**Claim.** An ion in a double well with a 20 meV barrier is warmed from 200 to 400 K. Near 230 K, $kT$ passes the barrier height. From there on the ion wanders freely across the centre, and this is how it loses its alignment with a distant ion.

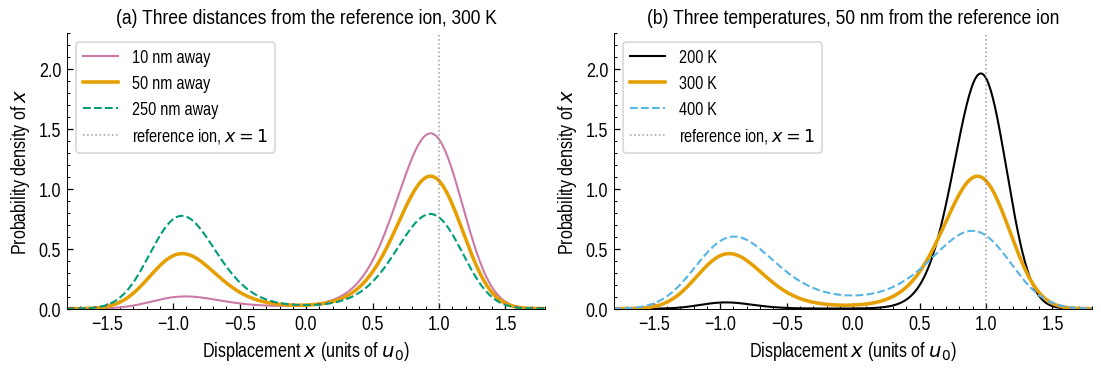

**What limits it: the dashed blue curve in (b), at $x=0$.**

The ion belongs to an isolated classical chain with harmonic coupling between nearest neighbours. It sits 50 nm, or 125 cells, from a reference ion found at $x=1$. The curves are its equilibrium distributions from a transfer-operator calculation. The parameters are round values typical of perovskite-type oxides, without dipole forces or neighbouring chains, so the distances are not predictions for a bulk crystal.

At 400 K, $kT=34.5$ meV. If the ion felt only its own well, the density at the centre would be $e^{-20/34.5}=0.56$ of that at the minima. With blue peaks averaging about 0.63, the valley floor would lie near 0.35. Read where it actually lies. Inserted in $kT\ln(P_\text{peak}/P_\text{centre})$, your reading gives a free-energy barrier of about 60 meV, three times the bare one.

The extra cost comes from the neighbours. With both of them held at $x=1$, moving the ion from there to the centre would add 360 meV of coupling energy. It is cheaper for the neighbours to shift too, each side of the chain bending into a well over several cells. This costs about 160 meV, whether the sides end in opposite wells, forming a domain wall, or in the same well. With two wells open to each side, there are four such arrangements, against one for an ion at a given peak. That choice lowers the free-energy barrier by $kT\ln4\approx48$ meV; fluctuations around each arrangement supply the rest of the drop to 60 meV.

So the ion is still found mostly on one side or the other at 400 K. What warming has nearly erased is the preference for the reference ion's side. Follow the left peak in (b) from black to orange to blue as it gains on the right one. Their heights measure the surviving alignment:

$$
A=\frac{P_\text{right}-P_\text{left}}{P_\text{right}+P_\text{left}}\approx e^{-2m},
$$

where $m$ is the mean number of walls between the two ions. The exponential follows if walls occur independently, each reversing the sign of $x$. The black pair gives $m\approx0.03$, the orange pair about 0.4, and the nearly level blue pair roughly 1.6. Fewer than two walls, on average, in 125 cells are enough to make the ion's side almost a coin toss.

Panel (a) separates this loss from any loosening of the ion. There the temperature stays at 300 K and only the distance changes. The peaks exchange weight, yet all three curves pass through the same point at the centre. Adding the densities at $+x$ and $-x$ gives the same sum for every distance drawn: the size of the displacement carries no memory of the reference ion. Only its sign does.